A growing oxide film on silicon in steam settles where two fluxes agree: the water supplied through the film and the water consumed at the silicon. The steady-state model below plots both against $u_i$, the water content at the silicon divided by the solubility $C^*$; $k$ is the reaction rate constant. Two quantities are missing from the labels: the film thickness and the resistance to water entering at the outer surface. Both can be recovered from the left edge.

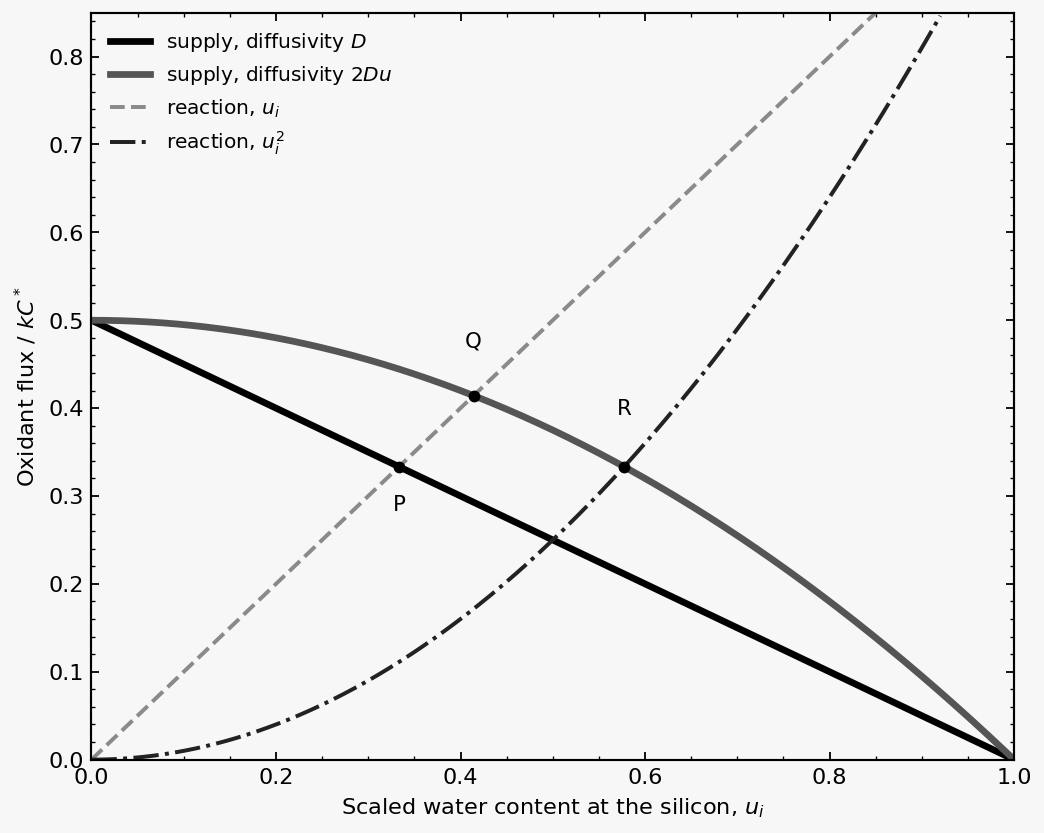

Let $x$ be the thickness in units of $D/k$, $b=k/h$ the surface resistance, with $h$ the surface transfer coefficient, and $q$ the plotted flux. The content just inside the outer surface is then $u_0=1-bq$. Constant diffusivity gives $qx=u_0-u_i$, while diffusivity $2Du$ gives

$$qx=u_0^2-u_i^2=(u_0-u_i)(u_0+u_i).$$

The black line alone yields only a sum, since its left end lies at $1/(x+b)$. The dark grey curve separates the two terms. At $u_i=0$ the extra factor is just $u_0$, so the solid curves can start from the same point only if $u_0=1$ while water is flowing. They do, hence $b=0$, and the height of their common start gives $x=2$.

**Prediction: slow the surface transfer until $h=k$, so that $b=1$, and keep everything else fixed.**

The two reaction curves stay where they are. The supply curves become

$$q=\frac{1-u_i}{3}\quad\text{(black)},\qquad q=2-\sqrt{3+u_i^2}\quad\text{(dark grey)}.$$

Their shared left end should split, with black starting at 0.33 and dark grey at 0.27. They still meet at $u_i=1$, but now they also cross on the way, at $u_i=0.25$. There $u_0=0.75$, so $u_0+u_i=1$ and the diffusivity $2Du$, averaged over water contents from $u_i$ to $u_0$, is exactly $D$. To the left of the crossing the film is too dry to match constant $D$; to the right it is wetter and conducts better.

That crossing lies on the dashed reaction line, so P and Q should merge at a flux of 0.25. Q has the further to fall, because surface resistance costs it twice: it reduces the content difference that drives diffusion, and it dries the film, which lowers the diffusivity.

R suffers the same double loss. Compare its present height with that of P, then place it in the new figure at $u_i\approx0.46$, $q\approx0.21$. The pair of laws that now gives the same growth rate as the constant-$D$, linear-reaction pair would no longer do so.

The diffusivity $2Du$ and the reaction law $u_i^2$ are simple trial laws, not established properties of real oxide, and the prediction also keeps surface entry linear in $1-u_0$. Within these assumptions, a split at the left edge is the sign of a hidden surface resistance; a thicker film would lower both left ends but keep them together.